\textbf{Problem.} Model Si as a cubic lattice with assumed $a=5.43$~\AA, and Mo K$\alpha$ as one line with assumed $\lambda=0.71$~\AA; all results are the model's. An ideal four-circle diffractometer gives these made-up readings, each at $\omega=0$ and $2\theta=30.32^\circ$:
\begin{equation*}
\begin{array}{cccc}
i & hkl & \chi & \phi\\ \hline
1 & 400 & 10.00^\circ & 30.00^\circ\\
2 & 040 & 20.00^\circ & 123.70^\circ\\
3 & 004 & 67.45^\circ & -85.10^\circ
\end{array}
\end{equation*}
(a) Find the orientation $U$ from 400 and 040. (b) Find the bisecting angles of 422. (c) Find $UB$ and the cell from all three reflections, without using $a$.

\textbf{Conventions.} Scattering is elastic, without refraction. Direct and reciprocal bases obey $\mathbf a_i\cdot\mathbf a_j^*=\delta_{ij}$, so their metrics satisfy $G^*=G^{-1}$. The columns of $B$ are the $\mathbf a_j^*$ in a right-handed Cartesian crystal frame. The rotation $U$ converts these components to the frame fixed to the $\phi$ spindle. For $\mathbf h=(h,k,l)^T$,
\begin{equation}
\mathbf h_\phi=UB\mathbf h,\qquad (UB)^T(UB)=B^TB=G^*.
\label{eq:metric}
\end{equation}
In the diffraction frame the incident and scattered wavevectors are $(\mp\sin\theta,\cos\theta,0)^T/\lambda$, upper sign incident. Spindle components are converted to this frame by $Z(\omega)X(\chi)Z(\phi)$, which fixes the senses of the angles:
\begin{equation}
Z(\phi)=\begin{pmatrix}\cos\phi&\sin\phi&0\\-\sin\phi&\cos\phi&0\\0&0&1\end{pmatrix},\qquad
X(\chi)=\begin{pmatrix}\cos\chi&0&\sin\chi\\0&1&0\\-\sin\chi&0&\cos\chi\end{pmatrix}.
\end{equation}
The Laue condition equates the wavevector change to the reciprocal vector:
\begin{equation}
Z(\omega)X(\chi)Z(\phi)\,\mathbf h_\phi=\frac{2\sin\theta}{\lambda}\,(1,0,0)^T.
\end{equation}
The bisecting setting is $\omega=0$. Inverting the rotations then gives
\begin{equation}
\mathbf h_\phi=\frac{2\sin\theta}{\lambda}\,\mathbf u,\qquad
\mathbf u=(\cos\chi\cos\phi,\ \cos\chi\sin\phi,\ \sin\chi)^T.
\label{eq:u}
\end{equation}

\textbf{(a) Two reflections.} Nonparallel vectors $\mathbf v_1,\mathbf v_2$ define an orthonormal triad $T=(\mathbf t_1\ \mathbf t_2\ \mathbf t_3)$:
\begin{equation}
\mathbf t_1=\frac{\mathbf v_1}{|\mathbf v_1|},\qquad
\mathbf t_3=\frac{\mathbf v_1\times\mathbf v_2}{|\mathbf v_1\times\mathbf v_2|},\qquad
\mathbf t_2=\mathbf t_3\times\mathbf t_1.
\end{equation}
Build $T_c$ from $B\mathbf h_1,B\mathbf h_2$ and $T_\phi$ from $\mathbf u_1,\mathbf u_2$. Rotations preserve lengths and carry cross products along, so $T_\phi=UT_c$ and
\begin{equation}
U=T_\phi T_c^T.
\end{equation}
The readings put $\mathbf u_1$ and $\mathbf u_2$ at $90.02^\circ$ instead of a right angle. Both triads are orthonormal regardless, so $U$ remains a rotation; it reproduces the first direction and the plane of the pair. Here $B=\mathsf 1/a$ and $T_c=\mathsf 1$, hence
\begin{equation}
U=\begin{pmatrix}
0.8529&-0.5211&0.0327\\
0.4924&0.7819&-0.3822\\
0.1736&0.3421&0.9235
\end{pmatrix}.
\end{equation}

\textbf{(b) Bisecting angles.} Let $\lambda|\mathbf h_\phi|\le2$ and $(h_{\phi1},h_{\phi2})\ne(0,0)$. Write $\operatorname{atan2}(y,x)$ for the polar angle of the point $(x,y)$. Solving \eqref{eq:u} with $\cos\chi>0$ gives
\begin{equation}
\sin\theta=\frac{\lambda|\mathbf h_\phi|}{2},\qquad
\phi=\operatorname{atan2}(h_{\phi2},h_{\phi1}),\qquad
\chi=\operatorname{atan2}\Bigl(h_{\phi3},\sqrt{h_{\phi1}^2+h_{\phi2}^2}\Bigr).
\end{equation}
The pair $(\pi-\chi,\phi+\pi)$ gives the same $\mathbf u$ and is the second solution. For 422,
\begin{equation}
\mathbf h_\phi=\frac{U(4,2,2)^T}{a}=(0.4484,\ 0.5100,\ 0.5941)^T\ \text{\AA}^{-1},
\end{equation}
with length $\sqrt{24}/a=0.9022$~\AA$^{-1}$. Therefore
\begin{equation}
2\theta=37.36^\circ,\qquad \chi=41.18^\circ,\qquad \phi=48.68^\circ.
\end{equation}

\textbf{(c) Three reflections.} Collect the index triples as columns of $H$, and the vectors \eqref{eq:u} as columns of $H_\phi$. Then $H_\phi=UBH$, and for noncoplanar reflections
\begin{equation}
UB=H_\phi H^{-1}.
\end{equation}
Here $H=4\cdot\mathsf 1$, so
\begin{equation}
UB=\frac{\sin\theta}{2\lambda}(\mathbf u_1\ \mathbf u_2\ \mathbf u_3)=\begin{pmatrix}
0.1571&-0.0960&0.0060\\
0.0907&0.1440&-0.0704\\
0.0320&0.0630&0.1701
\end{pmatrix}\text{\AA}^{-1}.
\end{equation}
By \eqref{eq:metric}, $G=[(UB)^T(UB)]^{-1}$. The cell edges $\sqrt{G_{ii}}$ are 5.430, 5.430 and 5.430~\AA. The cosines $G_{ij}/\sqrt{G_{ii}G_{jj}}$ for $ij=23,13,12$ give $\alpha=90.00^\circ$, $\beta=90.01^\circ$, $\gamma=89.98^\circ$. No metric was imposed, so the nonorthogonality of the readings appears in the cell angles.

Taking the cell from $UB=H_\phi H^{-1}$ passes an error in a reading directly into these angles, as the plot shows by varying the reading $\phi_2$ of 040 about $123.70^\circ$ with all other readings fixed. The angle $\gamma$ falls almost degree for degree as $\mathbf u_2$ turns away from $\mathbf u_1$, while $\alpha$ rises more slowly and $\beta$ hardly changes. All three lie close to a right angle only near the given reading.

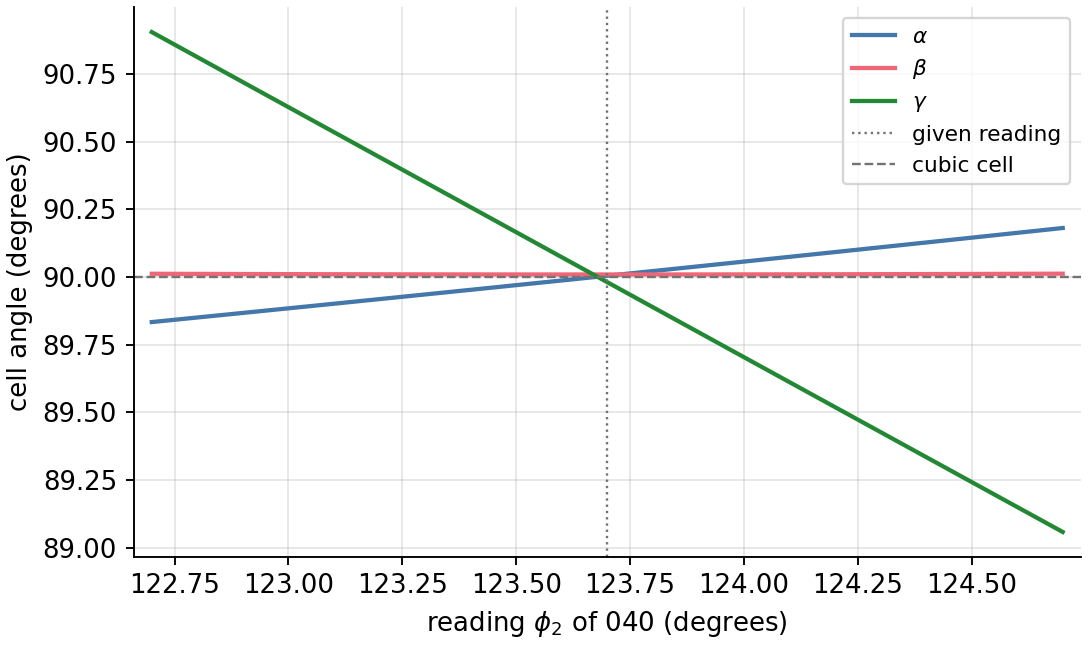

